# Moiré period of a rotated and mismatched epitaxial layer

## The two lattices

**Student:** If Bi₂Se₃ grows on Bi₂Te₃ and keeps its own lattice constant, the two lattices need not share any translation. How can the pair have a period?

**Lecturer:** The period belongs to the way one lattice sits on the other. We can define it through the beat between their density waves or through their local offset, and we will calculate both from the same geometry.

Take the interface as the $xy$ plane. The substrate lattice $\Lambda$ is triangular, with sites $n_1\mathbf a_1+n_2\mathbf a_2$ for integers $n_1,n_2$ and

$$\mathbf a_1=a\,(1,\,0),\qquad \mathbf a_2=a\left(\tfrac12,\,\tfrac{\sqrt3}{2}\right).$$

The film lattice is a copy of it, scaled by $s=1+d>0$, turned counterclockwise through $\phi$ by the rotation matrix $R$, and shifted by a vector $\mathbf t$. Its constant is $a'=sa$. The mismatch $d=(a'-a)/a$ is thus referred to the substrate, and it is negative when the film has the smaller constant. Both lattices are flat, rigid and unbounded. We exclude the case in which $d$ and $\phi$ both vanish.

**Student:** Your angle is ambiguous. A further turn through $\pi/3$ gives the same set of film sites.

**Lecturer:** So we fix a convention: add multiples of $\pi/3$ until $|\phi|\le\pi/6$. With that convention, both routes will give a triangular moiré lattice of constant

$$L=\frac{(1+d)\,a}{\sqrt{d^2+2(1+d)(1-\cos\phi)}}.\tag{1}$$

Call the denominator $D$. Substituting $d=s-1$, and using $1-\cos\phi=2\sin^2(\phi/2)$, gives two other forms of its square:

$$D^2=s^2-2s\cos\phi+1=d^2+4s\sin^2\frac{\phi}{2}.\tag{2}$$

## First route: beating density waves

**Lecturer:** Define the reciprocal basis of the substrate by $\mathbf g_i\cdot\mathbf a_j=2\pi\delta_{ij}$ for $i,j=1,2$. This gives

$$\mathbf g_1=\frac{2\pi}{a}\left(1,\,-\tfrac{1}{\sqrt3}\right),\qquad \mathbf g_2=\frac{2\pi}{a}\left(0,\,\tfrac{2}{\sqrt3}\right).$$

Add $\mathbf g_3=-\mathbf g_1-\mathbf g_2$. The six vectors $\pm\mathbf g_j$ form the first shell, a regular hexagon of radius

$$g=\frac{4\pi}{\sqrt3\,a}.\tag{3}$$

The film has the basis $sR\,\mathbf a_j$. A rotation preserves scalar products, so the reciprocal vectors of the film are $\mathbf g_j'=R\,\mathbf g_j/s$, of length $g'=g/s$. We represent each layer by the density waves of its first shell:

$$\rho(\mathbf r)=\sum_{j=1}^{3}\cos(\mathbf g_j\cdot\mathbf r),\qquad \rho'(\mathbf r)=\sum_{j=1}^{3}\cos\big[\mathbf g_j'\cdot(\mathbf r-\mathbf t)\big].$$

**Student:** Then I see no moiré. The sum $\rho+\rho'$ contains the wave vectors of the two layers and nothing at their difference.

**Lecturer:** Correct, and so we need a further premise: the signal contains the product $\rho\rho'$. A probe transmitted through both layers with the factor $(1+\eta\rho)(1+\eta\rho')$, where $\eta$ is a constant, meets that premise through the term $\eta^2\rho\rho'$. Each pair of waves in the product gives

$$\begin{aligned}\cos(\mathbf g_j\cdot\mathbf r)\cos\big[\mathbf g_k'\cdot(\mathbf r-\mathbf t)\big]={}&\tfrac12\cos\big[(\mathbf g_j-\mathbf g_k')\cdot\mathbf r+\mathbf g_k'\cdot\mathbf t\big]\\&+\tfrac12\cos\big[(\mathbf g_j+\mathbf g_k')\cdot\mathbf r-\mathbf g_k'\cdot\mathbf t\big].\end{aligned}$$

We define the moiré pattern as the part of the product with the shortest wave vectors.

**Student:** There are nine pairs, each with a sum and a difference. Why should one choice win?

**Lecturer:** Each of those wave vectors is the difference between a corner of the substrate hexagon and a corner of the film hexagon, because a sum is a difference taken with the opposite corner. If the two corners subtend an angle $\psi$, the law of cosines gives the squared length

$$g^2\left(1+\frac{1}{s^2}-\frac{2\cos\psi}{s}\right).\tag{4}$$

This increases with $|\psi|$ from $0$ to $\pi$. The available angles are $\phi$ plus multiples of $\pi/3$, so for $|\phi|<\pi/6$ the shortest difference has $\psi=\phi$, which pairs equal indices. At $|\phi|=\pi/6$ two pairings tie and give the same length, and we keep one of them. The moiré wave vectors are therefore

$$\mathbf q_j=\mathbf g_j-\mathbf g_j'=\left(1-\frac{R}{s}\right)\mathbf g_j,\tag{5}$$

where the $1$ in the bracket is the unit matrix. The slow part of the product is

$$S(\mathbf r)=\frac12\sum_{j=1}^{3}\cos\big(\mathbf q_j\cdot\mathbf r+\mathbf g_j'\cdot\mathbf t\big).\tag{6}$$

Setting $\psi=\phi$ in (4) and comparing with (2), we find that each $\mathbf q_j$ has the length

$$q=\frac{g}{s}\sqrt{s^2-2s\cos\phi+1}=\frac{gD}{s}.\tag{7}$$

**Student:** Then the period is $2\pi/q$. With (3), that is $\sqrt3/2$ times your formula.

**Lecturer:** The length $2\pi/q$ is the distance between the crests of one of the three waves. A translation of the whole pattern must advance all three phases by multiples of $2\pi$. Rotations in a plane commute, so the matrix $1-R/s$ commutes with a turn through $\pi/3$ and maps the regular hexagon $\pm\mathbf g_j$ onto a regular hexagon $\pm\mathbf q_j$. That hexagon is the first shell of the reciprocal of a triangular lattice. The constant of this lattice is related to $q$ as $a$ is related to $g$ in (3):

$$L=\frac{4\pi}{\sqrt3\,q}=a\,\frac{g}{q}=\frac{sa}{D}.$$

This is (1). Your length $2\pi/q=\sqrt3L/2$ is the spacing of the rows of maxima, while $L$ is the distance between neighbouring maxima.

## Second route: following the local offset

**Student:** That argument depended on a probe that multiplies. I want to know where the sites lie relative to one another, with no probe and no waves.

**Lecturer:** Then we start again from the sites. Write a point of the plane as the complex number $z=x+iy$, so that $\Lambda$ consists of the numbers $a(n_1+n_2e^{i\pi/3})$ and the shift is a complex number $t$. Scaling and rotation together are multiplication by

$$\lambda=s\,e^{i\phi}.$$

Label each film site by the substrate site $n\in\Lambda$ of which it is the image. It lies at $z=\lambda n+t$, and its offset from its partner is $u=z-n$. Eliminating $n=(z-t)/\lambda$ gives

$$u(z)=\left(1-\frac1\lambda\right)z+\frac{t}{\lambda}.\tag{8}$$

We use this linear expression to define the offset between the film sites as well.

**Student:** That offset grows without bound as I walk along the interface. It has no period.

**Lecturer:** The substrate is unchanged by a translation through any vector of $\Lambda$. Two offsets that differ by such a vector therefore put a film site at the same place in a substrate cell. Call the offset modulo $\Lambda$ the registry, and define a moiré translation as a displacement $Z$ that restores the registry. From (8),

$$u(z+Z)-u(z)=\left(1-\frac1\lambda\right)Z,$$

and this has to equal some $m\in\Lambda$. Since $\lambda\ne1$, we can solve for $Z$:

$$Z=\frac{\lambda}{\lambda-1}\,m,\qquad m\in\Lambda.\tag{9}$$

Multiplication by a fixed complex number is a scaling combined with a rotation. The moiré translations thus form a triangular lattice of constant $a|\lambda|/|\lambda-1|$. Now $|\lambda|=s$, and

$$|\lambda-1|^2=(s\cos\phi-1)^2+s^2\sin^2\phi=s^2-2s\cos\phi+1=D^2.$$

Hence $L=sa/D$, which is (1) again.

**Student:** You have used the modulus of the factor in (9). What does its argument mean?

**Lecturer:** It is the angle $\theta$ from the substrate lattice to the moiré lattice. Multiply numerator and denominator by the complex conjugate of $\lambda-1$:

$$\frac{\lambda}{\lambda-1}=\frac{s\,(s-\cos\phi-i\sin\phi)}{D^2},\qquad \tan\theta=\frac{\sin\phi}{\cos\phi-s}.\tag{10}$$

The tangent fixes $\theta$ up to a multiple of $\pi$, and that suffices because a turn through $\pi$ maps the lattice onto itself.

**Student:** And the shift $t$ has dropped out. Sliding the film must do something.

**Lecturer:** It moves the pattern. The centres of zero registry, where $u=m$, lie at

$$z_m=\frac{\lambda m-t}{\lambda-1}.\tag{11}$$

Sliding the film by $t$ therefore displaces every centre by $-t/(\lambda-1)$, a distance $|t|/D$, and leaves $L$ and $\theta$ unchanged.

**Student:** I still doubt those centres. For general $s$ and $\phi$ there need be no site of either lattice at $z_m$.

**Lecturer:** There need not, but we can bound the miss. By (8), a film site at a distance $\ell$ from $z_m$ has an offset that differs from $m$ by $|1-1/\lambda|\,\ell=D\ell/s$ in magnitude. Any point of the plane lies in an equilateral triangle of film sites with side $sa$, and so it is within the circumradius $sa/\sqrt3$ of a film site. The film site nearest a centre therefore misses a substrate site by a distance

$$\delta\le\frac{Da}{\sqrt3}.\tag{12}$$

The registry field is periodic even when the set of sites is not, which answers your first question.

## Comparing the results

**Student:** Equal lengths could hide different orientations. Do the routes give the same pattern?

**Lecturer:** In vector notation, (8) reads $\mathbf u=\mathbf r-R^{-1}(\mathbf r-\mathbf t)/s$. Since $R^{-1}$ is the transpose of $R$,

$$\mathbf g_j\cdot\mathbf u=\mathbf g_j\cdot\mathbf r-\mathbf g_j'\cdot(\mathbf r-\mathbf t)=\mathbf q_j\cdot\mathbf r+\mathbf g_j'\cdot\mathbf t.$$

These are the phases in (6). So $S=\tfrac12\sum_j\cos(\mathbf g_j\cdot\mathbf u)$, and $S$ reaches its maximum where $\mathbf u$ belongs to $\Lambda$. The maxima of the first route are the centres of the second, which establishes agreement in period, orientation and position.

**Student:** What remains if I remove the twist, or the mismatch?

**Lecturer:** Use the last form in (2). For aligned layers $D=|d|$, and

$$L=\frac{(1+d)\,a}{|d|}=\frac{aa'}{|a-a'|}.\tag{13}$$

For equal layers $D=2|\sin(\phi/2)|$, and

$$L=\frac{a}{2|\sin(\phi/2)|}.\tag{14}$$

**Student:** I distrust the factor $1+d$. Why not $a/|d|$ for aligned layers?

**Lecturer:** The period cannot depend on which layer we call the substrate. Inserting $s=a'/a$ in (1) gives

$$L=\frac{aa'}{\sqrt{a^2+a'^2-2aa'\cos\phi}},$$

which is unchanged when $a$ and $a'$ are exchanged and $\phi$ is reversed. Your expression is $a^2/|a-a'|$, which changes under that exchange. It differs from (13) by the factor $1/(1+d)$.

## Bi₂Se₃ on Bi₂Te₃

**Student:** What does this give for the film I started with?

**Lecturer:** We describe the basal plane of each crystal by a triangular lattice, take the two as aligned, and take each to keep its bulk constant. The compiled values (listed by Xin Luo, 2012, with no temperature stated) are $a$ = 4.386 Å for the Bi₂Te₃ substrate and $a'$ = 4.143 Å for the Bi₂Se₃ film. The mismatch is $d$ = −5.54 %, and (13) gives

$L$ = 7.48 nm.

The rows of maxima are 6.48 nm apart. By (10), the moiré lattice is parallel to the two crystal lattices. Since $d$ is negative, (11) shows that the pattern moves in the same direction as a sliding film, and 18.0 times as far. By (12), the film site nearest each centre lies within 0.140 Å of a substrate site.

One period spans $L/a$ = 17.05 substrate spacings and $L/a'$ = 18.05 film spacings. These counts differ by one, as (13) requires: $L/a'-L/a=1$ for $a'<a$.

**Student:** Those counts are close to whole numbers. Is the moiré translation a true translation of both crystals after all?

**Lecturer:** For aligned layers it is one if $L/a$ is an integer, because $L/a'$ is then an integer too. But $L/a=a'/(a-a')$ has a small difference in its denominator. Moving each constant by half a unit of its last digit, 5 × 10⁻⁴ Å, moves $L/a$ over the range from 16.98 to 17.12. That range contains 17, so these data leave your question open. Neither derivation needed the answer.

**Student:** During growth I have a diffraction pattern and no map of the sites. Can I get $L$ from that?

**Lecturer:** Assume kinematic scattering, with both layers contributing. The Laue condition for a layer periodic in two dimensions puts the in-plane momentum transfer on its reciprocal lattice, so each layer gives a set of rods. The first-order rods lie at $g$ = 16.54 nm⁻¹ for the substrate and $g'$ = 17.51 nm⁻¹ for the film. Their separation is $q$ = 0.970 nm⁻¹, and $L=ag/q$ follows from a ratio of two distances in the pattern.

The rods also fix the sign of $d$, which the period leaves open. Solving (13) gives $a'=aL/(L+a)$ for negative $d$ and $a'=aL/(L-a)$ for positive $d$. A film of constant 4.659 Å would give the same period as ours, but its rods would lie inside those of the substrate, whereas ours lie outside.

**Student:** Suppose the alignment is slightly off.

**Lecturer:** By (2), a twist adds a positive term to $D^2$, so at fixed mismatch the aligned layer has the longest period. Equations (1) and (10) give these values for our two constants:

| Twist $\phi$ (degrees) | Period $L$ (nm) | Moiré angle $\theta$ (degrees) |
|---|---|---|
| 0 | 7.48 | 0 |
| 1 | 7.15 | 17.5 |
| 2 | 6.38 | 32.5 |
| 3 | 5.51 | 44.1 |

The period is even in $\phi$ and changes at second order, while the angle changes at first order, as $\theta\approx-\phi/d$. A twist of 1° shortens the period by 4.4 % but turns the pattern through 17.5°. The two terms in the last form of (2) are equal when $\sin(|\phi|/2)=|d|/(2\sqrt s)$. Here that happens at 3.27°, where the period has fallen by a factor of $\sqrt2$.

A bend near this angle separates a plateau from a fall almost as $1/\phi$ when we plot (1) against the twist on logarithmic axes, holding $a$ = 4.386 Å and $a'$ = 4.143 Å fixed. On the plateau the mismatch sets the period, which stays near the aligned value of 7.48 nm. Well beyond the bend the twist sets it, and the curve runs just below the result (14) for equal layers, at about $\sqrt s$ = 0.97 times its height.

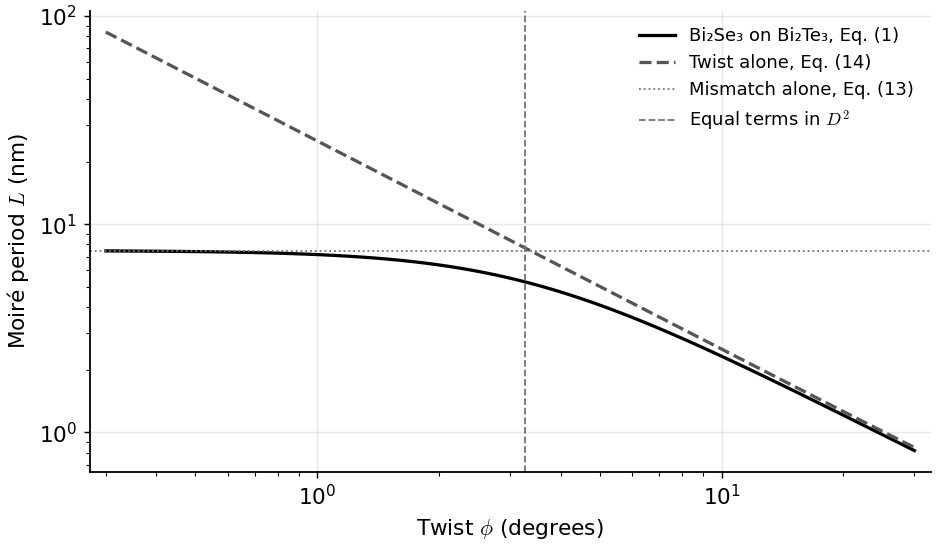

## What each route assumes

**Student:** The routes agree, but they might share their weak points. What went into both?

**Lecturer:** Both take the film lattice to be a scaled and rotated copy of the substrate lattice, with one $d$ and one $\phi$ over the whole interface. Any two triangular lattices are related in this way, as are any two square lattices. For square lattices the argument leading to (9) is unchanged, with the angle reduced to $|\phi|\le\pi/4$. For rectangular lattices a shared symmetry is insufficient. If they are aligned with different mismatches $d_x$ and $d_y$, the offset along each axis obeys its own version of (8), and (13) applies to each axis with its own constant and mismatch.

Neither route contains an energy, so $d$ and $\phi$ are inputs, and $d$ must describe the film as it lies on the substrate. Take a model film with our bulk constant and an assumed uniform in-plane stretch of 1 %. Its period is 9.10 nm. As the stretch approaches 5.87 %, the film constant approaches that of the substrate and the period diverges.

**Student:** What belongs to the first route alone?

**Lecturer:** It assumes a signal containing the product of the two densities, it keeps the first shell of each, and it selects the shortest difference vectors. The restriction to the first shell can be loosened. For any reciprocal vector $\mathbf G$ of the substrate, the difference from its film partner is $(1-R/s)\mathbf G$, an integer combination of the $\mathbf q_j$. Such terms change the shape of the pattern and keep its translations.

Pairs with unlike indices are another matter. For aligned lattices with $s$ close to 2, the vector $\mathbf g_1-2\mathbf g_1'=(1-2/s)\,\mathbf g_1$ is close to zero, while $q$ is close to $g/2$. If the film density contains that second harmonic, the signal has a slower beat than (1) describes. Equation (1) is the period of the beat between the first shells.

**Student:** Then the second route assumes less, since it has no signal and no harmonics.

**Lecturer:** It has a choice of its own, the labelling of the sites. Replacing $\lambda$ by $\lambda e^{i\pi/3}$ describes the same film and gives the same registry at every film site. Between the sites, however, (8) then interpolates differently, and (9) gives a lattice of constant $sa/D$ with $D$ evaluated at $\phi+\pi/3$. The offset changes at the rate $D/s$ per unit distance, so our convention $|\phi|\le\pi/6$ selects the slowest variation among the six rotated labellings. That choice plays the part of choosing the shortest difference vector in the first route.

The second route also lets us loosen rigidity. Add to (8) a distortion $w(z)$ that is itself periodic on the lattice (9). For any $Z$ of that lattice, $w(z+Z)-w(z)=0$, so the total offset still advances by a vector of $\Lambda$ and the registry still repeats.

**Student:** So the first route gives the period of the slow part $S$ in (6), provided that the signal contains the product of the two first shells. The second gives the period of the stacking, provided that each film site is paired with the substrate site of which it is the image.

**Lecturer:** Yes. With the same reduced angle in both, the phases of that slow part are $\mathbf g_j\cdot\mathbf u$, so the two periods coincide and both equal (1).